Which nodeless orbital is cheapest to describe with plane waves: 1s, 2p or 3d? To compare them at equal size, take hydrogen-like orbitals, each in its own Coulomb potential, with the nuclear charge chosen so that all three peak at the same radius $r$. The missing kinetic energy is the part carried by momenta above the cutoff. Colour marks the orbital that meets the allowed loss with the lowest cutoff, and the black lines give that cutoff. Look for the bends in these lines.

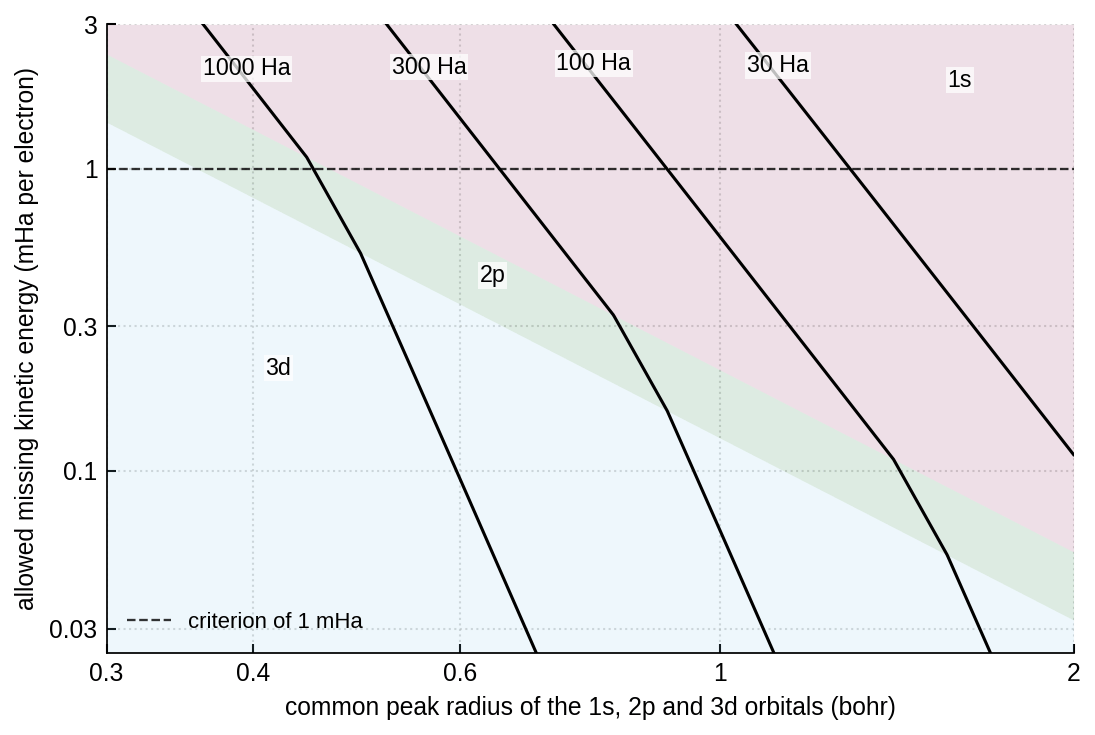

Each bend lies where one orbital hands over to the next. I read the radii by eye and multiplied the cutoff $E$ by $r^2$:

| Line | 1s to 2p: $r$ (bohr) | $Er^2$ (Ha bohr²) | 2p to 3d: $r$ (bohr) | $Er^2$ (Ha bohr²) |
|---:|---:|---:|---:|---:|
| 1000 Ha | 0.44 | 190 | 0.49 | 240 |
| 300 Ha | 0.81 | 200 | 0.90 | 240 |
| 100 Ha | 1.4 | 200 | 1.55 | 240 |

The radii change threefold, but the products stay put within reading error. With the largest kept momentum $K=\sqrt{2E}$ (atomic units), the handovers sit at $Kr=\sqrt{2Er^2}\approx20$ and $22$. Neither size nor cutoff alone picks the winner; their combination $Kr$ does. The 30 Ha line should therefore bend near $\sqrt{200/30}\approx2.6$ bohr, beyond the right edge.

**1s wins at low $Kr$.** At equal peak radius the total kinetic energies of 1s, 2p and 3d stand as 1 : 4 : 9, so 1s has the least to lose.

**3d wins at high $Kr$.** The 1s orbital has a cusp at the nucleus, which feeds a long momentum tail. With higher angular momentum $l$ the irregularity at the nucleus is weaker, and the missing energy eventually falls as $K^{-(2l+3)}$: third power for 1s, seventh for 3d. This is why each line steepens as it passes down through the colours.

**2p wins only in between.** At a fixed radius, its window spans a cutoff factor of just $240/200=1.2$.

For a tolerance of 1 mHa, follow the dashed line leftwards to where it leaves the red region. Put the radius found there into $E\approx200/r^2$: the cutoff is already roughly 900 Ha. For every wider orbital on that line, 1s is the cheapest of the three.

These are bare Coulomb orbitals. A pseudopotential smooths the region near the nucleus, cusp included, so this ranking need not carry over to pseudo-orbitals.